# Thermal sidebands of a model emitter in hexagonal BN

## Problem

I model a single-photon emitter in hexagonal BN as a two-level defect coupled to one undamped harmonic mode. These parameters are assumed for the model:

- zero-phonon photon energy $E_0$ = 2.0 eV;
- phonon energy $\hbar\omega_0$ = 60 meV, the same in both electronic states;
- Huang-Rhys factor $S$ = 1.2.

All three are taken as independent of temperature. The transition dipole does not depend on the mode coordinate (Condon approximation), and the mode is in thermal equilibrium in the excited electronic state before the photon leaves.

I count $p$ as the net number of phonons emitted, so $p<0$ means net absorption. $W_p$ is the normalised weight of line $p$ in the spectral function, before any photon-frequency factor.

1. Derive $W_p$ at temperature $T$.
2. Evaluate the lines $p=-2,\dots,4$ at 300 K, 550 K and 800 K.
3. Find the mean and standard deviation of the photon energy under the weights $W_p$.
4. A made-up reading gives the photon-count ratio $r=C_{-1}/C_{1}$ = 0.36, corrected for detector response. Find $T$, taking the surrounding medium as homogeneous and nondispersive.

## Solution

### 1. From displaced oscillators to the Bessel formula

With $g=\sqrt S$ real, I write the vibrational Hamiltonians of the ground and excited electronic states as

$$H_g=\hbar\omega_0a^\dagger a,\qquad H_e=E_0+\hbar\omega_0(a^\dagger-g)(a-g).$$

The zero-point energy is the same in both and is dropped. Let $D(\alpha)=\exp(\alpha a^\dagger-\alpha^*a)$ and $D\equiv D(g)$. Since $DaD^\dagger=a-g$, the eigenstates of $H_e$ are $D|n\rangle$, with energies $E_0+n\hbar\omega_0$. A transition to $|m\rangle$ in the ground electronic state gives a photon of energy

$$\varepsilon_p=E_0-p\hbar\omega_0,\qquad p=m-n.$$

Its weight is the thermal average of the Franck-Condon factors:

$$W_p=\sum_n P_n\,|\langle n+p|D|n\rangle|^2,\qquad P_n=(1-e^{-x})e^{-nx},\qquad x=\frac{\hbar\omega_0}{k_BT},$$

where terms with $n+p<0$ are absent.

I collect all the lines in one generating function. With $\rho=\sum_nP_n|n\rangle\langle n|$,

$$G(\theta)=\sum_pW_pe^{ip\theta}
=\mathrm{Tr}\left[\rho D^\dagger e^{i\theta a^\dagger a}De^{-i\theta a^\dagger a}\right]
=\langle D(-g)D(ge^{i\theta})\rangle.$$

The product rule $D(\alpha)D(\beta)=D(\alpha+\beta)e^{(\alpha\beta^*-\alpha^*\beta)/2}$ turns this into

$$G(\theta)=e^{iS\sin\theta}\langle D(\gamma)\rangle,\qquad \gamma=g(e^{i\theta}-1).$$

For a harmonic mode in equilibrium, Bloch's theorem gives $\langle e^A\rangle=e^{\langle A^2\rangle/2}$ when $A$ is linear in $a$ and $a^\dagger$. Here $\langle A^2\rangle=-|\gamma|^2(2N+1)$, with $N=1/(e^x-1)$, and $|\gamma|^2=2S(1-\cos\theta)$. Hence

$$G(\theta)=\exp\left[iS\sin\theta-S(2N+1)(1-\cos\theta)\right]$$

$$\phantom{G(\theta)}=\exp\left[S(N+1)(e^{i\theta}-1)+SN(e^{-i\theta}-1)\right].$$

The second form is the generating function of a difference of two independent Poisson variables. The emission count has mean $S(N+1)$ and the absorption count has mean $SN$. For $p\ge0$, I sum over $k$ absorptions accompanied by $k+p$ emissions:

$$W_p=e^{-S(2N+1)}\sum_{k=0}^{\infty}\frac{[S(N+1)]^{k+p}}{(k+p)!}\frac{(SN)^k}{k!}.$$

The series is that of the modified Bessel function $I_p$. Using $(N+1)/N=e^x$, I get

$$\boxed{W_p=e^{-S(2N+1)}\,e^{p\hbar\omega_0/2k_BT}\,I_p\!\left(2S\sqrt{N(N+1)}\right)}$$

Exchanging the two Poisson variables gives the same expression for $p<0$, with $I_{-p}=I_p$ for integer $p$. The Bessel functions therefore cancel in the ratio

$$\frac{W_{-p}}{W_p}=e^{-p\hbar\omega_0/k_BT}.$$

### 2. Line weights

I set $z=2S\sqrt{N(N+1)}$ and use $k_B$ = 0.086173 meV/K.

| $T$ (K) | $k_BT$ (meV) | $N$ | $S(N+1)$ | $SN$ | $z$ |
|---:|---:|---:|---:|---:|---:|
| 300 | 25.9 | 0.109 | 1.33 | 0.131 | 0.834 |
| 550 | 47.4 | 0.393 | 1.67 | 0.471 | 1.77 |
| 800 | 68.9 | 0.721 | 2.06 | 0.865 | 2.67 |

As a sample, for $p=1$ at 800 K the three factors are:

- $e^{-S(2N+1)}$ = 0.0534;
- $e^{x/2}$ = 1.55;
- $I_1(z)$ = 2.94.

Their product is $W_1$ = 0.243. The same steps fill the table.

| $p$ | $\varepsilon_p$ (eV) | $W_p$ at 300 K | $W_p$ at 550 K | $W_p$ at 800 K |
|---:|---:|---:|---:|---:|
| −2 | 2.12 | 0.00210 | 0.0168 | 0.0349 |
| −1 | 2.06 | 0.0330 | 0.0801 | 0.102 |
| 0 | 2.0 | 0.274 | 0.230 | 0.201 |
| 1 | 1.94 | 0.336 | 0.284 | 0.243 |
| 2 | 1.88 | 0.217 | 0.211 | 0.199 |
| 3 | 1.82 | 0.0951 | 0.111 | 0.120 |
| 4 | 1.76 | 0.0314 | 0.0446 | 0.0572 |
| sum | | 0.989 | 0.978 | 0.957 |

The missing part of each sum belongs to lines outside the table.

I must not use $e^{-S(2N+1)}$ alone for the zero-phonon line. That exponential is the $k=0$ term; the terms with equal, nonzero numbers of emissions and absorptions land at the same photon energy and supply the factor $I_0(z)$. At 800 K this factor is 3.76, which raises the weight from 0.0534 to 0.201.

The full zero-phonon weight $W_0$ is compared with the exponential $e^{-S(2N+1)}$ alone as the temperature varies, with $S$ = 1.2 and $\hbar\omega_0$ = 60 meV held fixed. The two curves coincide at low temperature, where hardly any phonons are available to absorb. On heating they separate, and the exponential alone falls much faster than the full weight.

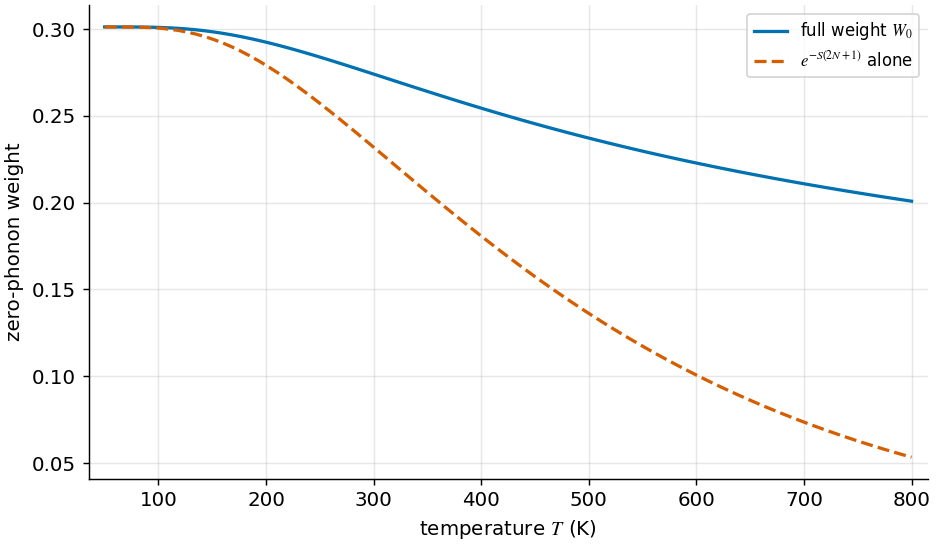

### 3. Mean and width

The two Poisson means subtract and their variances add:

$$\langle p\rangle=S(N+1)-SN=S,\qquad \mathrm{Var}(p)=S(2N+1).$$

In photon energy this becomes

$$\langle\varepsilon\rangle=E_0-S\hbar\omega_0,\qquad \sigma_\varepsilon=\hbar\omega_0\sqrt{S(2N+1)}.$$

The mean is 1.928 eV at all three temperatures. The standard deviation grows from 72.5 meV at 300 K to 103 meV at 800 K. Heating thus broadens the full distribution $W_p$, zero-phonon line included, without moving its mean.

### 4. Temperature from the first sideband pair

For a fixed dipole in a homogeneous, nondispersive medium, the spontaneous photon emission rate scales as $\varepsilon^3$. The counts are therefore $C_p\propto\varepsilon_p^3W_p$, and

$$r=f\,e^{-\hbar\omega_0/k_BT},\qquad f=\left(\frac{E_0+\hbar\omega_0}{E_0-\hbar\omega_0}\right)^3.$$

The energies are 2.06 eV and 1.94 eV, so $f$ = 1.20. Solving for temperature,

$$T=\frac{\hbar\omega_0}{k_B\ln(f/r)}
=\frac{60\ \mathrm{meV}}{(0.086173\ \mathrm{meV/K})\times 1.20}
=579\ \mathrm{K}.$$

Had I set $f=1$, the same reading would have given 682 K. The frequency factor favours the higher-energy line, so leaving it out makes the emitter look too hot.

The Huang-Rhys factor has dropped out of this thermometer. Within the stated model, the pair ratio fixes $T$ once $E_0$ and $\hbar\omega_0$ are known, while the individual weights also require $S$.